Dear colleague,

**Problem.** N₂ stands upright on Ni(110), and electrons of energy $E$ = 5 eV arrive along the surface normal. The detector collects scattering angles up to $\Theta_c$ = 0.05 rad about the specular beam. I model the N–N stretch by assumed values: loss energy $\hbar\omega_0$ = 0.27 eV, density $n_s$ = 5 nm⁻², and transition dipole $\mu=e\ell$ along the normal with $\ell$ = 0.02 Å. Find

1. the lobe angle and the adsorbate loss function;
2. the loss probability per reflected electron;
3. the weakening of an otherwise identical mode with its dipole in the surface, for an assumed substrate permittivity $|\epsilon|$ = 300 at $\omega_0$.

**Premises.** SI units, time factor $e^{-i\omega t}$, $z$ outward. A potential $\phi_0e^{Qz}$ (times $e^{i\mathbf Q\cdot\mathbf x}$) induces $-g\,\phi_0e^{-Qz}$. The dipoles lie at $z\to0^+$. Their polarizability volume $\alpha_{zz}$, defined by $p_z=4\pi\epsilon_0\alpha_{zz}E_z$, refers to the field without the dipoles and contains their mutual and image coupling. In parts 1 and 2 $|\epsilon|\to\infty$. The electron keeps its speed $v$, $\hbar\omega_0\ll E$, angles are small, and losses are first order.

**1. Loss function.** The bare metal gives $\phi=\phi_0(e^{Qz}-e^{-Qz})$, so $E_z=-2Q\phi_0$ at the surface. A normal dipole sheet of moment $P$ per area, together with its image, gives $(P/\epsilon_0)e^{-Qz}$. With $P=4\pi\epsilon_0n_s\alpha_{zz}E_z$,

$$g=1+8\pi n_sQ\,\alpha_{zz},\qquad \mathrm{Im}\,g=8\pi n_sQ\,\mathrm{Im}\,\alpha_{zz}.$$

For a narrow line $4\pi\epsilon_0\,\mathrm{Im}\,\alpha_{zz}=(\pi\mu^2/\hbar)\,\delta(\omega-\omega_0)$, hence

$$\int\mathrm{Im}\,g\;d(\hbar\omega)=\frac{2\pi n_sQ\mu^2}{\epsilon_0}.$$

The speed is $v=\sqrt{2E/m}$ = 1.33 × 10⁶ m/s. At $Q=\omega_0/v$ = 0.309 nm⁻¹ the area is **0.703 meV**.

**2. Loss probability.** On the path $z=v|t|$ the electron's potential has the amplitude

$$|\phi_0(Q,\omega)|=\frac{e}{2\epsilon_0Q}\,\frac{2Qv}{\omega^2+Q^2v^2}.$$

A dipole absorbs $\int_0^\infty(d\omega/\pi)\,\omega\,4\pi\epsilon_0\,\mathrm{Im}\,\alpha_{zz}|E_z|^2$. Summing over the layer and dividing by $\hbar\omega$,

$$\frac{dP_{\rm loss}}{d^2Q\,d\omega}=\frac{e^2v^2}{2\pi^3\epsilon_0\hbar}\,\frac{Q\,\mathrm{Im}\,g}{(\omega^2+Q^2v^2)^2}.$$

With $Q=mv\Theta/\hbar$ the angular density varies as $\Theta^2/(\Theta^2+\theta_E^2)^2$. It vanishes at $\Theta=0$ and peaks at

$$\theta_E=\frac{\hbar\omega_0}{2E},$$

here **0.0270 rad**. Integration up to $x=\Theta_c/\theta_E$ = 1.85 gives

$$P_{\rm loss}=\frac{n_s\mu^2e^2}{\pi\epsilon_0^2\hbar^2v^2}\left[\ln(1+x^2)-\frac{x^2}{1+x^2}\right].$$

The dimensionless prefactor is 0.00274 and the bracket 0.714, so $P_{\rm loss}$ = **0.00195**.

The loss intensity vanishes in the specular direction, rises to its maximum at $\theta_E$ and falls off slowly, so that the detector edge $\Theta_c$ takes in the maximum but cuts off the outer tail. Plotted is the loss probability per solid angle for the normal mode, with $E$ = 5 eV, $\hbar\omega_0$ = 0.27 eV, $n_s$ = 5 nm⁻² and $\ell$ = 0.02 Å held fixed.

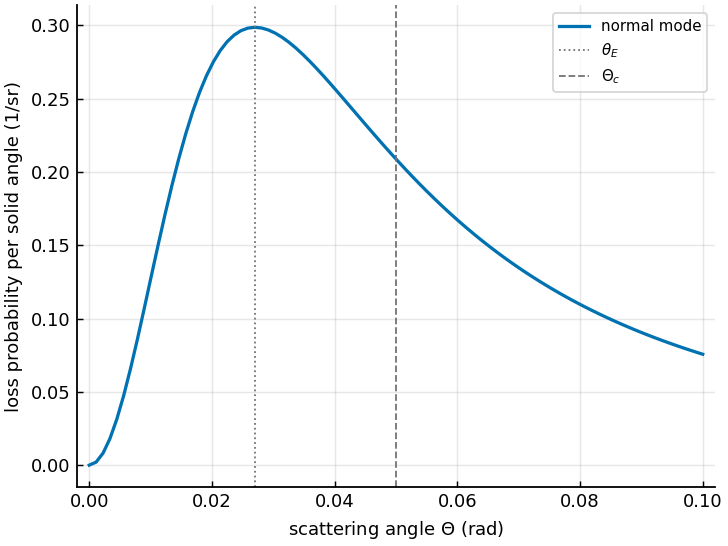

**3. Parallel mode.** At finite $\epsilon$, continuity of $\phi$ and of $\epsilon\,\partial_z\phi$ gives the bare response $g_0=(\epsilon-1)/(\epsilon+1)$. The fields just outside then obey

$$\frac{E_\parallel}{E_z}=\frac{i(1-g_0)}{1+g_0}=\frac{i}{\epsilon}.$$

Excitation goes as the squared field along the dipole. A dipole parallel to $\mathbf Q$ is therefore excited $1/|\epsilon|^2$ times as strongly as a normal one on the same substrate. Averaging over the directions of $\mathbf Q$ in the lobe adds a factor 1/2, and the ratio is $1/(2|\epsilon|^2)$ = **5.56 × 10⁻⁶**. As $|\epsilon|\to\infty$ it vanishes, which is the surface dipole selection rule: the lobe shows normal dynamic dipoles.